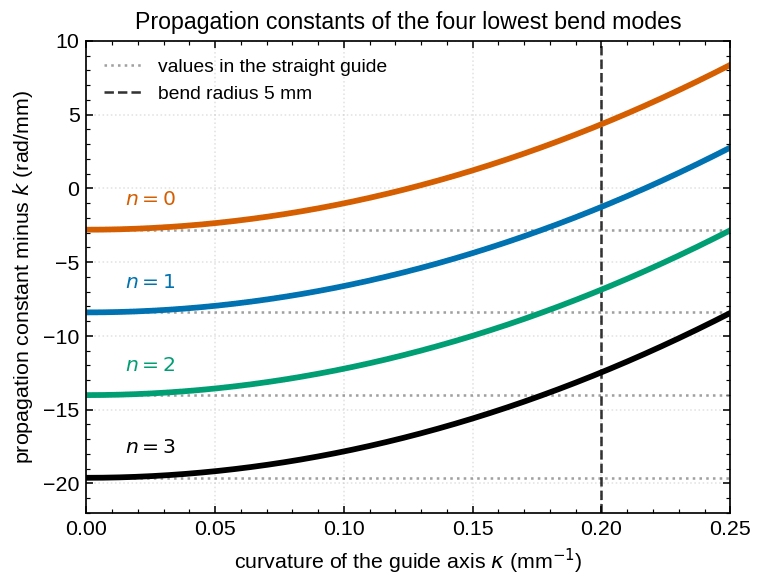

The curves hold the loss of a joint that is not drawn. Let a planar graded-index polymer guide pass abruptly from straight to curvature $\kappa$, with light arriving in mode $n=0$. In the paraxial model with an ideal parabolic profile, distance along the axis plays the part of time, and bending displaces the harmonic well sideways without changing its shape. The well floor drops, which lifts every propagation constant by the same amount $R(\kappa)$, the height of a curve above its own dotted line.

The arriving beam has not moved. It now sits off-centre, with an excess potential energy equal to that drop. Measured in quanta of the oscillator, whose size is the vertical spacing $g$ between neighbouring curves, the excess is

$$N=\frac{R(\kappa)}{g}.$$

A displaced ground state has Poissonian mode powers, so the bend's lowest mode receives $e^{-N}$.

Follow the blue curve to the uppermost dotted line. There the rise equals one spacing, $N=1$, and the joint costs $10/\ln 10\approx4.3$ dB; the curvature can be read below the crossing. Now take $R$ and $g$ at the dashed line: their ratio leaves little more than a quarter of the power in the target mode. The rest is converted to higher bend modes, not necessarily lost from the core.